# Response of a Kyropoulos hemisphere to changed growth conditions

## Question

A germanium crystal grown from a top seed is modelled as a hemisphere of radius $R$ with its flat face level with the melt surface. It keeps this shape and is treated as isothermal at the melting temperature $T_m$. It loses the net flux $q$ through the flat face and receives the uniform flux $q_m$ from the melt through the curved surface:

$$q=\varepsilon\sigma\,(T_m^4-T_a^4),\qquad q_m=h\,\Delta T .$$

Here $\varepsilon$ is the emissivity, $\sigma$ the Stefan–Boltzmann constant, $T_a$ the temperature of a black enclosure, $h$ the heat-transfer coefficient and $\Delta T$ the melt superheat. All are independent of radius and time.

The assumed parameters are $T_m$ = 1200 K, $T_a$ = 900 K, $\varepsilon$ = 0.2, $h$ = 500 W/(m² K), $\Delta T$ = 10 K, crystal density $\rho$ = 5000 kg/m³ and latent heat $L$ = 500 kJ/kg. The numerical results belong to this model.

Predict, then calculate, the response of $v=dR/dt$ to each separate change, with $s$ = 10 %:

- (a) $\varepsilon$ rises by the fraction $s$.
- (b) $\Delta T$ rises by the fraction $s$.
- (c) $T_a$ rises by $\delta T_a$ = 50 K.
- (d) $L$ rises by the fraction $s$.
- (e) $R$ doubles.
- (f) $\Delta T$ doubles.

## Solution

**Heat balance.** At constant crystal temperature, the latent heat released equals the net heat removed:

$$\rho L\,\frac{d}{dt}\left(\frac{2\pi R^3}{3}\right)=\pi R^2q-2\pi R^2q_m .$$

The left side is $2\pi R^2\rho Lv$, so $R^2$ cancels:

$$v=\frac{q-2q_m}{2\rho L}.$$

For a growing crystal define the gain $G=q/(q-2q_m)$, which exceeds 1. Since $v$ is linear in both fluxes, finite changes at fixed $\rho L$ obey

$$\frac{\delta v}{v}=G\,\frac{\delta q}{q}-(G-1)\,\frac{\delta q_m}{q_m}.$$

**Reasoning.**

(a) More heat leaves and growth accelerates. The whole increase in $q$ adds to the smaller difference $q-2q_m$, so $\delta v/v=Gs$ exceeds $s$.

(b) More heat arrives and growth slows: $\delta v/v=-(G-1)s$. The magnitude exceeds $s$ if $G>2$.

(c) A warmer enclosure returns more radiation and growth slows:

$$\frac{\delta v}{v}=-G\,\frac{(T_a+\delta T_a)^4-T_a^4}{T_m^4-T_a^4}.$$

(d) The same net heat removal freezes less material. The gain does not enter: $\delta v/v=-s/(1+s)$.

(e) Net heat removal and growing area both quadruple, leaving $v$ unchanged. The mass gained per unit time, $2\pi\rho R^2v$, quadruples.

(f) Setting $\delta q_m=q_m$ gives the new rate $(2-G)v$. The crystal melts back if $G>2$.

**Calculation.** Initially $q$ = 16.1 kW/m² and $q_m$ = 5 kW/m², so $G$ = 2.65, which exceeds 2. Inserting each changed value into the rate formula gives:

| Case | $v$ (µm/s) | $\delta v/v$ (%) |
|---|---|---|
| Initial state | 1.22 | 0 |
| (a) Higher emissivity | 1.54 | +26.5 |
| (b) Higher superheat | 1.02 | −16.5 |
| (c) Warmer enclosure | 0.856 | −29.6 |
| (d) Larger latent heat | 1.10 | −9.09 |
| (e) Doubled radius | 1.22 | 0 |
| (f) Doubled superheat | −0.785 | −165 |

Growth stops at $q=2q_m$, that is, at the superheat $\Delta T^*=q/(2h)$ = 16.1 K, whatever the radius. Case (b) stays below this threshold and the crystal still grows. Case (f) exceeds it, and the radius shrinks at a constant rate.

The superheat $\Delta T$ is varied in the figure, which shows $v$ falling linearly from growth to melting for the initial parameters and for changes (a), (c) and (d), with all other parameters held fixed. Changing $q$ shifts the line without altering its slope, so the higher emissivity moves the zero crossing from 16.1 K to 17.7 K and the warmer enclosure moves it to 14.3 K. The larger latent heat only flattens the line, slowing both growth and melting while leaving $\Delta T^*$ unchanged.

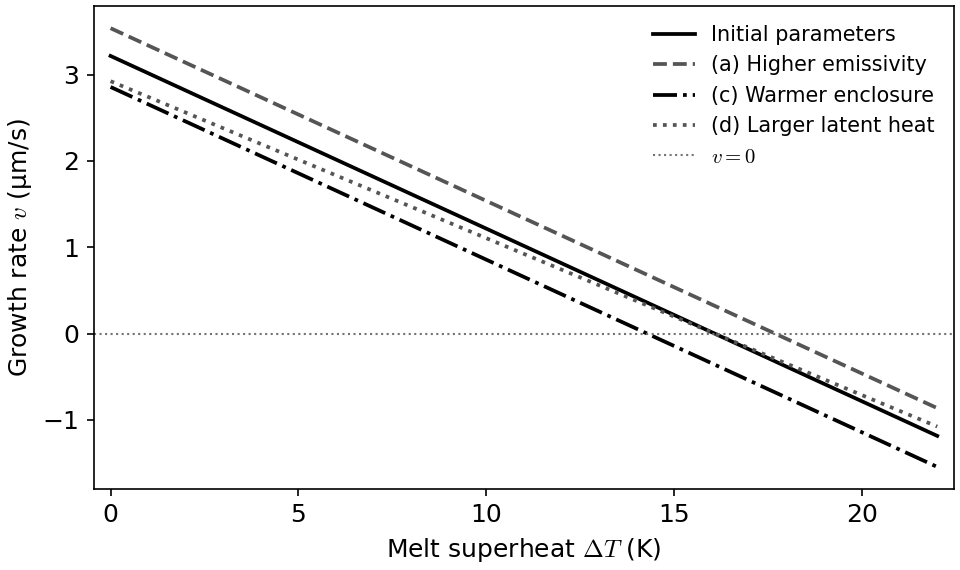

